\section*{Question}

\textbf{In what sense does a screened Coulomb amplitude tend to the Coulomb amplitude?}

I want to treat electrons on $\mathrm{Li}^{3+}$ with short-range scattering theory, so I cut the Coulomb potential off sharply at $R=500$ bohr. My phase shifts are not the Coulomb phases $\sigma_l$, and they keep drifting when I increase $R$. What is their behaviour as $R\to\infty$, for this cutoff and for a smooth factor $\exp[-(r/R)^n]$, and how do I recover the Coulomb amplitude? I would like to see two independent derivations and what each of them assumes.

\section*{Answer}

The drift is a phase common to all partial waves. Once it is removed, the amplitude converges to the Coulomb amplitude as a distribution away from the forward direction. The first derivation below uses the radial equation at fixed energy, and the second follows wave packets in time.

\subsection*{Conventions and statement}

Take a nonrelativistic electron without spin and a fixed point charge. In atomic units the wave number $k>0$ equals the speed. The potential is
\begin{equation}
V_R(r)=\frac{\lambda}{r}\,g(r/R),\qquad g(x)=e^{-x^n},\qquad \eta=\frac{\lambda}{k}, \tag{1}
\end{equation}
with $n\ge1$ and real $\lambda\neq0$, negative for attraction. The case $n=\infty$ stands for the sharp cutoff, $g=1$ for $x<1$ and $g=0$ for $x>1$. The subscript $R=\infty$ denotes the unscreened potential.

For finite $R$ the regular radial solution behaves at large $r$ as $\sin(kr-l\pi/2+\delta_l)$, which defines $\delta_l$ modulo $\pi$. The amplitude is
\begin{equation}
f_R(\theta)=\frac{1}{2ik}\sum_{l=0}^\infty(2l+1)\left(e^{2i\delta_l}-1\right)P_l(\cos\theta). \tag{2}
\end{equation}
Without screening the regular solution is the Coulomb function
\begin{equation}
F_l=\sin\left(kr-\frac{l\pi}{2}-\eta\ln 2kr+\sigma_l\right)+O(1/r),\qquad \sigma_l=\arg\Gamma(l+1+i\eta). \tag{3}
\end{equation}
This form may be differentiated once in $r$, and it is uniform on closed bounded intervals of positive $k$. The Coulomb amplitude is
\begin{equation}
f_C(\theta)=-\frac{\eta}{2k}\,e^{2i\sigma_0}\,y^{-1-i\eta},\qquad y=\sin^2\frac{\theta}{2}. \tag{4}
\end{equation}

A test function $\tau$ will be a smooth function of $\cos\theta$ on $[-1,1]$ that vanishes at $\theta=0$. Write $f[\tau]=\int_{-1}^1 f\tau\,d\cos\theta$. With Euler's constant $C=0.5772$, define
\begin{equation}
\Phi=\eta\left(\ln 2kR-\frac{C}{n}\right), \tag{5}
\end{equation}
where $C/n=0$ for the sharp cutoff. The result is that, as $R\to\infty$,
\begin{equation}
\delta_l+\Phi\to\sigma_l\pmod\pi\quad\text{at fixed } l,\qquad e^{2i\Phi}f_R[\tau]\to f_C[\tau]. \tag{6}
\end{equation}
The test functions include all smooth functions that vanish near the forward direction, so the second limit is convergence of distributions on $\theta\ne0$.

\subsection*{Two identities used by both routes}

\textbf{The profile.} Every profile considered obeys $0\le1-g(x)\le x$. The function $\rho(x)=\int_0^x[1-g(x')]\,dx'/x'$ therefore satisfies $0\le\rho(x)\le x$, and
\begin{equation}
\int_x^\infty g(x')\,\frac{dx'}{x'}=-\ln x-\frac{C}{n}+\rho(x). \tag{7}
\end{equation}
Both sides have the same derivative. To fix the constant, substitute $w=x'^n$, integrate by parts, let $x\to0$ and use $\int_0^\infty e^{-w}\ln w\,dw=-C$. For the sharp cutoff both sides vanish at $x=1$.

\textbf{The angular sum.} Let $\tau_l=\int_{-1}^1\tau P_l\,d\cos\theta$. Repeated integration by parts with Legendre's differential operator shows that $\tau_l$ falls faster than any power of $l$. Hence $\tau=\sum_l(l+\tfrac12)\tau_lP_l$ converges uniformly, and its value at $\theta=0$ gives $\sum_l(2l+1)\tau_l=0$. The term $-1$ in (2) thus drops out of $f_R[\tau]$.

For $\operatorname{Re}s>0$, Rodrigues' formula and $l$ integrations by parts give
\begin{equation}
\int_{-1}^1 y^{s-1}P_l\,d\cos\theta=\frac{2}{s}\prod_{j=1}^{l}\frac{j-s}{j+s}. \tag{8}
\end{equation}
Multiply by $(l+\tfrac12)\tau_l$, sum over $l$ and let $s\to-i\eta$. The product has modulus at most 1 and $\tau/y$ is bounded, so dominated convergence applies on both sides. The product tends to $e^{2i(\sigma_l-\sigma_0)}$, and (4) gives $f_C[\tau]=(2ik)^{-1}\sum_l(2l+1)\tau_le^{2i\sigma_l}$. Subtracting,
\begin{equation}
e^{2i\Phi}f_R[\tau]-f_C[\tau]=\frac{1}{2ik}\sum_l(2l+1)\,\tau_l\,D_l,\qquad D_l=e^{2i(\delta_l+\Phi)}-e^{2i\sigma_l}. \tag{9}
\end{equation}
The phases are real, so $|D_l|\le2$ for every $l$ and $R$.

\subsection*{First derivation: the phase equation at fixed energy}

Fix $k$ and $l$. The radial equation is
\begin{equation}
u''+(k^2-U)u=0,\qquad U=\frac{l(l+1)}{r^2}+\frac{2\eta k}{r}\,g(r/R). \tag{10}
\end{equation}
Define an amplitude $A(r)$ and a phase $\beta_R(r)$ by $u=A\sin\chi$ and $u'=kA\cos\chi$, with $\chi=kr-l\pi/2+\beta_R$. Differentiating $\tan\chi=ku/u'$ gives
\begin{equation}
\beta_R'=-\frac{U}{k}\sin^2\chi=-\frac{U}{2k}+\frac{U}{2k}\cos2\chi, \tag{11}
\end{equation}
and $\beta_R(\infty)=\delta_l$ for finite $R$. Split the radial axis at a radius $a$.

\textbf{Inside $a$.} Write the regular solution as $u=r^{l+1}h(r)$ with $h(0)=1$. Then (10) is equivalent to
\begin{equation}
h(r)=1+\frac{1}{2l+1}\int_0^r\left[1-\left(\frac{r'}{r}\right)^{2l+1}\right]\left[2\eta k\,g(r'/R)-k^2r'\right]h(r')\,dr'. \tag{12}
\end{equation}
On $[0,a]$ the kernel of this Volterra equation is bounded, and it differs from the unscreened kernel by at most $2|\eta|ka/R$. Its iteration series converges uniformly in $R$, so $u(a)$ and $u'(a)$ tend to their unscreened values. At fixed $a$, therefore, $\beta_R(a)\to\beta_\infty(a)$ modulo $\pi$.

\textbf{Outside $a$.} Here we need a bound that is independent of $R$. Put $\bar U=l(l+1)/r^2+2|\eta|k/r$, so that $|U|\le\bar U$ and $|\beta_R'|\le\bar U/k$. Inserting $1=(\chi'-\beta_R')/k$ into the oscillating term of (11) gives
\begin{equation}
\int_a^\infty\frac{U}{2k}\cos2\chi\,dr=\frac{1}{4k^2}\int_a^\infty U\,d(\sin2\chi)-\frac{1}{2k^2}\int_a^\infty U\beta_R'\cos2\chi\,dr. \tag{13}
\end{equation}
Each of the two parts of $U$ tends monotonically to zero. The total variation of $U$ beyond $a$ is then at most $\bar U(a)$, the jump of a sharp cutoff included. After an integration by parts, the first term on the right is bounded by $\bar U(a)/2k^2$. The second is bounded by $\int_a^\infty\bar U^2dr/2k^3$. The centrifugal part of $-U/2k$ integrates to $-l(l+1)/2ka$. Integrating (11) thus gives
\begin{equation}
\delta_l=\beta_R(a)-\eta\int_a^\infty g(r/R)\,\frac{dr}{r}+\epsilon,\qquad|\epsilon|\le B(a), \tag{14}
\end{equation}
where
\begin{equation}
B(a)=\frac{l(l+1)}{2ka}+\frac{\bar U(a)}{2k^2}+\frac{1}{2k^3}\int_a^\infty\bar U^2\,dr. \tag{15}
\end{equation}
This bound does not contain $R$, and it falls as $1/a$ for large $a$.

\textbf{Joining the regions.} Evaluate the integral in (14) with (7) at $x=a/R$ and add $\Phi$. The terms $\ln R$ and $C/n$ cancel:
\begin{equation}
\delta_l+\Phi=\beta_R(a)+\eta\ln2ka-\eta\,\rho(a/R)+\epsilon. \tag{16}
\end{equation}
The estimate of (13) also holds for $g=1$. In that case (3) says that $\beta_\infty(r)+\eta\ln2kr\to\sigma_l$ as $r\to\infty$, so integrating (11) gives
\begin{equation}
\left|\beta_\infty(a)+\eta\ln2ka-\sigma_l\right|\le B(a), \tag{17}
\end{equation}
with differences of phases taken modulo $\pi$. Now let $R\to\infty$ in (16) at fixed $a$. Since $\rho(a/R)\to0$ and $\beta_R(a)\to\beta_\infty(a)$,
\begin{equation}
\limsup_{R\to\infty}\left|\delta_l+\Phi-\sigma_l\right|\le2B(a). \tag{18}
\end{equation}
The left side does not depend on $a$, and $B(a)\to0$ as $a\to\infty$. This proves the first limit in (6).

Each $D_l$ in (9) therefore tends to zero. The terms of the sum are bounded by the summable sequence $2(2l+1)|\tau_l|$, so dominated convergence proves the second limit.

\subsection*{Second derivation: wave packets and M{\o}ller operators}

Let $H_0=p^2/2$ and $H_R=H_0+V_R$. For finite $R$ define
\begin{equation}
W_R^\pm=\lim_{t\to\pm\infty}e^{iH_Rt}e^{-iH_0t},\qquad S_R=(W_R^+)^\dagger W_R^-. \tag{19}
\end{equation}
The operator $S_R$ multiplies the partial wave $l$ by $e^{2i\delta_l}$. Label states by their momentum amplitudes, and take a smooth normalised packet $\phi(\mathbf k)$ supported in a shell $0<k_1\le k\le k_2$. The quantities $\eta$, $\Phi$ and $\sigma_l$ now act as functions of $k$.

\textbf{A comparison motion.} For $t>0$ define the norm-preserving map
\begin{equation}
(J_t\xi)(\mathbf r)=(it)^{-3/2}\,e^{ir^2/2t}\,\xi(\mathbf r/t). \tag{20}
\end{equation}
The free propagator consists of multiplication by $e^{ir^2/2t}$, a Fourier transform and $J_t$. Since $|e^{ir^2/2t}-1|\le r^2/2t$, it follows that
\begin{equation}
\left\|e^{-iH_0t}\xi-J_t\xi\right\|\le\frac{\|\nabla_k^2\xi\|}{2t}. \tag{21}
\end{equation}
For a time-dependent amplitude $\xi(\mathbf k,t)$, direct differentiation of (20) gives
\begin{equation}
(i\partial_t-H_R)J_t\xi=J_t\left[i\partial_t\xi-V_R(kt)\,\xi+\frac{\nabla_k^2\xi}{2t^2}\right]. \tag{22}
\end{equation}
The first two terms in the bracket cancel if we choose $\xi=e^{-i\Theta_R}\phi$ with
\begin{equation}
\Theta_R(k,t)=\eta\left[\ln2k^2t-\rho(kt/R)\right],\qquad\partial_t\Theta_R=V_R(kt). \tag{23}
\end{equation}
Without screening the phase is $\Theta_\infty=\eta\ln2k^2t$. For finite $R$, equation (7) shows that $\rho(x)-\ln x\to C/n$ as $x\to\infty$, and so $\Theta_R\to\Phi$ as $t\to\infty$.

\textbf{Late times.} Take $n$ finite first. With $x=kt/R$ we have $k\partial_k\rho=1-g(x)$ and $(k\partial_k)^2\rho=-xg'(x)$, both bounded, and $\rho(x)\le1+\ln x$ for $x\ge1$. For $t\ge1$ and $1\le R\le\infty$ this gives $\|\nabla_k^2\xi\|\le2K(1+\ln t)^2$, with a constant $K$ independent of $R$ and $t$.

By (22), the time derivative of $e^{iH_Rt}J_t\xi$ has norm at most $K(1+\ln t)^2/t^2$. This is integrable, so the limit
\begin{equation}
\Omega_R^+\phi=\lim_{t\to\infty}e^{iH_Rt}J_te^{-i\Theta_R}\phi \tag{24}
\end{equation}
exists, for $R=\infty$ as well. It differs from the value at a time $T\ge1$ by at most $KG(T)$, where
\begin{equation}
G(T)=\int_T^\infty\frac{(1+\ln t)^2}{t^2}\,dt=\frac{\ln^2T+4\ln T+5}{T}. \tag{25}
\end{equation}
For finite $R$, the limit $\Theta_R\to\Phi$ and (21) identify $\Omega_R^+\phi$ as $W_R^+e^{-i\Phi}\phi$.

\textbf{Finite times.} The inequality $1-g(x)\le x$ gives $|V_R-V_\infty|\le|\lambda|/R$ at every $r$. By Duhamel's formula the two propagators at time $T$ differ in norm by at most $|\lambda|T/R$. The inequality $\rho(x)\le x$ gives the same bound for $|\Theta_R-\Theta_\infty|$. Adding the late-time errors,
\begin{equation}
\left\|\Omega_R^+\phi-\Omega_\infty^+\phi\right\|\le\frac{2|\lambda|T}{R}+2KG(T). \tag{26}
\end{equation}
With $T=\sqrt R$ the right side tends to zero. Complex conjugation in position space commutes with $H_R$ and $H_0$, and it reverses the signs of $it$ and $i\Phi$. Calling the conjugated operator $\Omega_\infty^-$, we obtain in norm
\begin{equation}
W_R^\pm e^{\mp i\Phi}\phi\to\Omega_\infty^\pm\phi\qquad(R\to\infty). \tag{27}
\end{equation}

\textbf{The sharp cutoff.} Keep the sharp potential in $H_R$, but build $\Theta_R$ from a profile that falls linearly from 1 at $x=1$ to 0 at $x=1+\varepsilon$, with $0<\varepsilon<1$. Then $K$ depends on $\varepsilon$, and the late-time limit of $\Theta_R$ differs from $\Phi$ by at most $|\eta|\varepsilon$.

A potential of size at most $|\lambda|/R$ is left uncancelled in (22). It acts on a shell in $k$ of thickness at most $\varepsilon k_2$, and it misses the packet once $t>2R/k_1$. Its contribution to the time integral is therefore at most a constant times $\sqrt\varepsilon$, independently of $R$. Letting $R\to\infty$ and then $\varepsilon\to0$ gives (27) again.

\textbf{The limiting operator.} From (19) and (27), for any two such packets,
\begin{equation}
\langle\phi_1|e^{2i\Phi}S_R|\phi_2\rangle\to\langle\Omega_\infty^+\phi_1|\Omega_\infty^-\phi_2\rangle. \tag{28}
\end{equation}
To evaluate the right side, take $\phi=c(k)Y_{lm}(\hat{\mathbf k})/k$ with $\int|c|^2dk=1$, and form the unscreened solution
\begin{equation}
\Psi(\mathbf r,t)=i^l\sqrt{\frac2\pi}\,\frac{Y_{lm}(\hat{\mathbf r})}{r}\int c(k)\,F_l\,e^{-ik^2t/2}\,dk. \tag{29}
\end{equation}
It has unit norm by the orthogonality of the Coulomb functions. Let $t\to+\infty$ at fixed $r/t$ and insert (3). The incoming half of the sine has no stationary point. The outgoing half is stationary at $k=r/t$, where $\eta\ln2kr=\Theta_\infty$, and the method of stationary phase gives
\begin{equation}
\Psi\simeq J_t\,e^{-i\Theta_\infty}e^{i\sigma_l}\phi. \tag{30}
\end{equation}
This holds pointwise in $\mathbf r/t$ and both sides have unit norm, so it also holds in norm. Thus $\Psi(0)=\Omega_\infty^+e^{i\sigma_l}\phi$. Because $F_l$ is real, conjugation gives $\Psi(0)=\Omega_\infty^-e^{-i\sigma_l}\phi$ as well.

Choose $\phi_1=e^{i\sigma_l}\phi$ and $\phi_2=e^{-i\sigma_l}\phi$ in (28). The right side is then 1, so
\begin{equation}
\int|c|^2|D_l|^2dk=2-2\operatorname{Re}\int|c|^2e^{2i(\delta_l+\Phi-\sigma_l)}dk\to0. \tag{31}
\end{equation}
This is the first limit in (6), in mean square over any closed bounded interval of positive $k$. Apply the triangle inequality for that mean-square norm to (9). Each term tends to zero and is bounded by a constant times $(2l+1)|\tau_l|$, so the second limit follows in the same sense.

\subsection*{Your cutoff at 500 bohr}

For $\mathrm{Li}^{3+}$, $\lambda=-3$. Take $k=1$ per bohr, an energy of 13.6 eV. Then $\eta=-3.0$ and $\Phi=\eta\ln2kR=-20.723$. Doubling $R$ changes $\Phi$ by $\eta\ln2=-2.079$ rad, which accounts for your drift.

Inside the cutoff the solution is $F_l\propto z^{l+1}e^{-iz}\,{}_1F_1(l+1-i\eta;2l+2;2iz)$ with $z=kr$. Outside it is proportional to $\hat\jmath_l\cos\delta_l-\hat n_l\sin\delta_l$, where the Riccati--Bessel functions have $\hat\jmath_0=\sin z$ and $\hat n_0=-\cos z$. With primes now meaning $d/dz$, matching at $z=kR$ gives
\begin{equation}
\tan\delta_l=\frac{\hat\jmath_l'-L_l\,\hat\jmath_l}{\hat n_l'-L_l\,\hat n_l},\qquad L_l=\frac{F_l'}{F_l}. \tag{32}
\end{equation}
For this profile we may put $a=R$ in (16) and (17), since $\beta_R(R)=\beta_\infty(R)$ and $\rho(1)=0$. That gives the bound $|\delta_l+\Phi-\sigma_l|\le2B(R)$. In radians, with the phases reduced to $(-\pi/2,\pi/2)$:
\begin{equation*}
\begin{array}{c|cccc}
l&\delta_l&\sigma_l-\Phi&\text{difference}&2B(R)\\ \hline
0& 0.8279 & 0.8204 & 0.0075 & 0.084 \\
1& -0.4193 & -0.4287 & 0.0094 & 0.088 \\
2& -1.3996 & -1.4115 & 0.0118 & 0.096
\end{array}
\end{equation*}

For the amplitude take $\tau=\sin^2(\theta/2)$. Its nonzero coefficients are $\tau_0=1$ and $\tau_1=-1/3$, so
\begin{equation}
f_R[\tau]=\frac{e^{2i\delta_0}-e^{2i\delta_1}}{2ik},\qquad f_C[\tau]=-\frac{\eta\,e^{2i\sigma_0}}{k(1-i\eta)}. \tag{33}
\end{equation}
Here $|f_C[\tau]|=0.949$ bohr. The distance $|f_R[\tau]-f_C[\tau]|$ is 1.90 times this modulus. After $f_R$ is multiplied by $e^{2i\Phi}$, the ratio drops to 0.017.

The plot compares these two relative distances as the sharp cutoff $R$ is varied, at $k=1$ per bohr and $\eta=-3.0$. Without the phase factor the distance never settles: it keeps returning to about 2, and it dips only where $\Phi$ passes close to a multiple of $\pi$. With the factor $e^{2i\Phi}$ it falls roughly as $1/R$, apart from a rapid ripple.

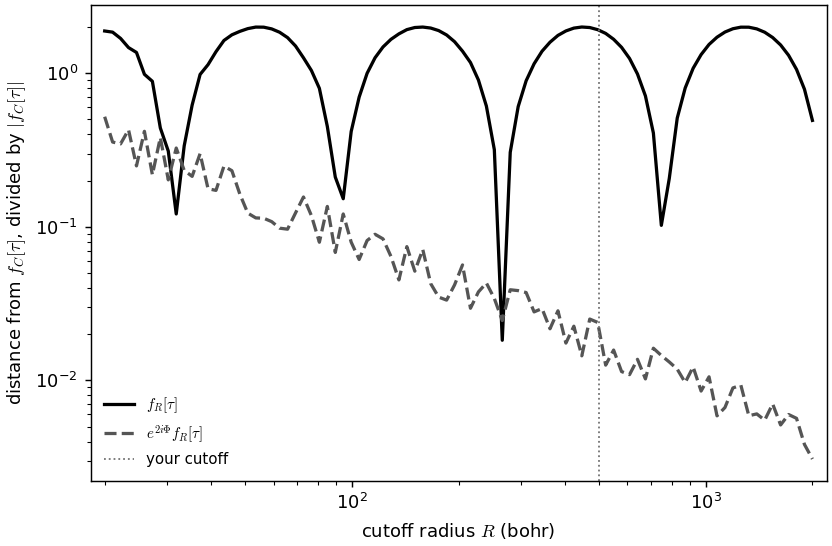

\subsection*{What each route assumes}

\textbf{Both routes} assume the real central potential (1), positive $k$, the Coulomb asymptotics (3) and the identities (7) and (9). Neither expands in $\lambda$. The shape of the screening enters the limit through the constant $C/n$ in (7).

\textbf{The first route} works at fixed $k$ and $l$. It uses $1-g(x)\le x$ for the inner region and the monotonic decrease of $g$ for the outer one, so a jump in $g$ needs no separate treatment. It proves (6) at each individual energy and supplies the bound $2B(R)$ for the sharp cutoff.

\textbf{The second route} uses the self-adjointness of $H_R$, the relation between $S_R$ and the phase shifts, the orthogonality of the Coulomb functions, and packets whose momenta stay away from zero. It needs $1-g(x)\le x$ and a bounded $xg'(x)$, or a ramp that stands in for the jump. It does not use the screened radial equation. By (27), each of the two M{\o}ller operators supplies one phase $\Phi$, the late-time limit of $\Theta_R$ in (23), and together they give the factor $e^{2i\Phi}$ in (28). Its conclusion is convergence in mean square over $k$, which makes no statement at one individual energy.

\textbf{The test function} is needed in both routes because the limit is not uniform in $l$. At fixed $R$ the potential has short range, so $e^{2i\delta_l}\to1$ as $l\to\infty$. The steps $\sigma_{l+1}-\sigma_l=\arctan[\eta/(l+1)]$ tend to zero but have a divergent sum. Hence $e^{2i\sigma_l}$ comes arbitrarily close to every point of the unit circle, and $\sup_l|D_l|=2$ for every $R$.

For the sharp cutoff, the term of first order in $\lambda$ of $e^{2i\Phi}f_R$ shows what the test function does. It is the Born amplitude
\begin{equation}
-\frac{2\lambda}{q}\int_0^R\sin qr\,dr=-\frac{2\lambda}{q^2}\,(1-\cos qR),\qquad q=2k\sin\frac\theta2, \tag{34}
\end{equation}
which has no limit as $R\to\infty$ at a fixed $\theta\neq0$. Integrated against $\tau$, the cosine term tends to zero by the Riemann--Lebesgue lemma. What remains is $-2\lambda/q^2$, the first-order term of $f_C$.